# Geometric decay of linear image lag

**Problem.** A global-shutter pixel holds its image charge on a storage node. Each transfer from this node to the floating diffusion leaves a fixed fraction $\varepsilon$ of the charge behind. The pixel is illuminated steadily for many frames and gives the signal $S$ per frame. Then the light is switched off. Find (a) the signal of the $m$-th dark frame and (b) the sum of the signals of all dark frames.

**Answer.**

$$d_m = S\,\varepsilon^m,\qquad \sum_{m=1}^{\infty} d_m = \frac{S\,\varepsilon}{1-\varepsilon}.$$

## Premises and conventions

1. All charges are mean electron numbers, counted positive.
2. In each frame the photodiode delivers its whole photocharge to the storage node. This charge is $Q$ in every illuminated frame and zero in every dark frame. Dark current and stray light are set to zero.
3. One transfer per frame takes charge from the storage node to the floating diffusion. If the node holds $q$ before the transfer, then $\varepsilon q$ stays and $(1-\varepsilon)q$ moves, where $0<\varepsilon<1$ and $\varepsilon$ does not depend on $q$ or on the frame.
4. The storage node does not overflow, and charge leaves it by this transfer alone.
5. The floating diffusion is reset before each transfer, and the reset level is subtracted. The signal of a frame is therefore the charge moved in that frame.
6. The first dark frame, $m=1$, is the first frame in which the photodiode delivers no charge.

## Step 1: the recursion under illumination

Let $r_k$ be the charge left on the storage node after the transfer of the $k$-th illuminated frame, and $r_0$ the charge there before the first one. By premises 2 and 4 the node holds, before the $k$-th transfer,

$$q_k = Q + r_{k-1}.$$

Premise 3 splits this charge into the signal $s_k$ and the new residue:

$$s_k = (1-\varepsilon)(Q + r_{k-1}),\qquad r_k = \varepsilon\,(Q + r_{k-1}).$$

## Step 2: the steady state

A residue $r_*$ that repeats itself from frame to frame satisfies $r_* = \varepsilon(Q + r_*)$. Collecting the terms in $r_*$ gives $(1-\varepsilon)r_* = \varepsilon Q$, and since $\varepsilon\neq 1$,

$$r_* = \frac{\varepsilon Q}{1-\varepsilon}.$$

It remains to show that the pixel reaches this state. Subtracting $r_* = \varepsilon(Q+r_*)$ from $r_k = \varepsilon(Q+r_{k-1})$ removes $Q$:

$$r_k - r_* = \varepsilon\,(r_{k-1} - r_*).$$

Each frame multiplies the deviation by $\varepsilon$, so after $k$ frames

$$r_k = r_* + \varepsilon^k\,(r_0 - r_*).$$

Because $0<\varepsilon<1$, the factor $\varepsilon^k$ tends to zero and $r_k\to r_*$ for every initial charge $r_0$. This limit is the meaning of "long steady illumination".

## Step 3: the steady signal

Inserting $r_*$ into the expression for the signal gives

$$S = (1-\varepsilon)\left(Q + \frac{\varepsilon Q}{1-\varepsilon}\right) = (1-\varepsilon)Q + \varepsilon Q = Q.$$

In the steady state the signal equals the photocharge of one frame: the charge missing from the current frame is replaced by charge left over from earlier frames. The residue can now be written in terms of the signal:

$$r_* = \frac{\varepsilon S}{1-\varepsilon}.$$

The residue is the fraction $\varepsilon$ of the charge before the transfer, $S/(1-\varepsilon)$, and not the fraction $\varepsilon$ of the signal $S$.

## Step 4: the dark frames

Let $\rho_m$ be the charge left on the storage node after the $m$-th dark transfer. The last illuminated frame leaves $\rho_0 = r_*$. With no new photocharge, the node holds $\rho_{m-1}$ before the $m$-th dark transfer, and premise 3 gives

$$d_m = (1-\varepsilon)\,\rho_{m-1},\qquad \rho_m = \varepsilon\,\rho_{m-1}.$$

Repeated use of the second relation yields $\rho_m = \varepsilon^m r_*$. Therefore

$$d_m = (1-\varepsilon)\,\varepsilon^{m-1}\,r_* = (1-\varepsilon)\,\varepsilon^{m-1}\,\frac{\varepsilon S}{1-\varepsilon} = S\,\varepsilon^m.$$

This is answer (a). The factor $1-\varepsilon$ cancels because the residue exceeds $\varepsilon S$ by the factor $1/(1-\varepsilon)$, while the dark transfer moves the fraction $1-\varepsilon$ of it.

## Step 5: the sum over the dark frames

Let $D_M$ be the sum of the first $M$ dark signals:

$$D_M = S\left(\varepsilon + \varepsilon^2 + \dots + \varepsilon^M\right).$$

Multiplying by $\varepsilon$ shifts every exponent by one. In the difference $D_M - \varepsilon D_M$ all terms cancel except the first of $D_M$ and the last of $\varepsilon D_M$:

$$(1-\varepsilon)D_M = S\left(\varepsilon - \varepsilon^{M+1}\right),\qquad D_M = \frac{S\,\varepsilon\,(1-\varepsilon^M)}{1-\varepsilon}.$$

For $M\to\infty$ the power $\varepsilon^M$ vanishes, which leaves

$$\sum_{m=1}^{\infty} d_m = \frac{S\,\varepsilon}{1-\varepsilon}.$$

This is answer (b).

**Check by charge balance.** Each dark signal is the loss of charge from the storage node, $d_m = \rho_{m-1}-\rho_m$. The sum of the first $M$ losses is $\rho_0 - \rho_M$, and $\rho_M = \varepsilon^M r_*$ tends to zero. The total is thus $\rho_0 = r_* = \varepsilon S/(1-\varepsilon)$, in agreement with the series. All dark frames together return the charge that was on the node when the light went off.

**Share of the first dark frame.** Dividing $d_1 = S\varepsilon$ by the total gives $1-\varepsilon$. The later dark frames together carry the share $\varepsilon$.

The curve for all dark frames together lies close to that of the first dark frame at small $\varepsilon$ and pulls away from it as $\varepsilon$ grows. Plotted against $\varepsilon$ are this total and the signals of the first three dark frames, each divided by the steady signal $S$. At $\varepsilon = 1/2$ the total equals $S$, and the first dark frame supplies half of it.

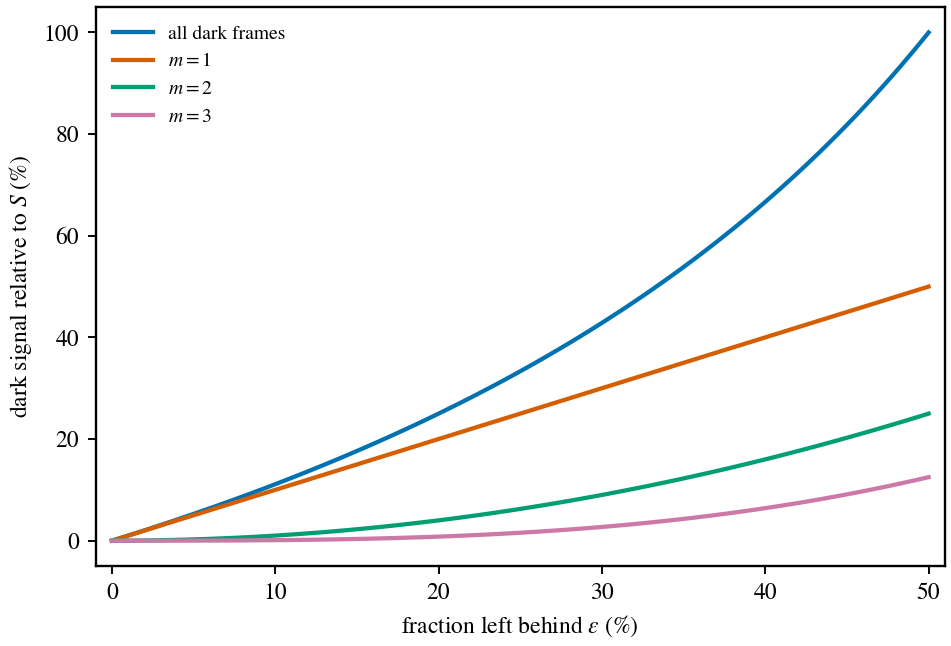

## Step 6: what the steady state is needed for

Suppose the illumination stops after $N$ frames, before the steady state is reached. The last illuminated transfer splits the charge $q_N$ into $s_N = (1-\varepsilon)q_N$ and $r_N = \varepsilon q_N$. Step 4 with $\rho_0 = r_N$ then gives

$$d_m = (1-\varepsilon)\,\varepsilon^{m-1}\,\varepsilon\, q_N = \varepsilon^m s_N.$$

The geometric decay relative to the last illuminated signal therefore does not require a steady state. The steady state serves to replace $s_N$ by $S$. From Steps 1 and 2,

$$s_N - S = (1-\varepsilon)(r_{N-1}-r_*) = (1-\varepsilon)\,\varepsilon^{N-1}(r_0-r_*).$$

For a storage node that starts empty, $r_0=0$, this becomes $s_N = S(1-\varepsilon^N)$. The relative error made by writing $S$ for $s_N$ in the lag formula is then set by $\varepsilon^N$.

## Numerical illustration

A global-shutter storage transfer leaves a residue of 0.5 percent, and the steady signal is given as 10000 electrons per frame. Before each illuminated transfer the storage node holds $S/(1-\varepsilon)$, which is 10050.25 electrons. Of these, 50.25 electrons remain after the transfer.

The first three dark frames follow from Step 4, with all entries in mean electron numbers:

| Dark frame $m$ | On the node before transfer | Signal $d_m$ | Left on the node |
|---|---|---|---|
| 1 | 50.25 | 50.00 | 0.2513 |
| 2 | 0.2513 | 0.2500 | 0.001256 |
| 3 | 0.001256 | 0.001250 | 6.281 × 10⁻⁶ |

From the second dark frame on, the mean lag signal is below one electron. All dark frames together yield $S\varepsilon/(1-\varepsilon)$, which is 50.25 electrons, equal to the charge left on the node by the last illuminated transfer.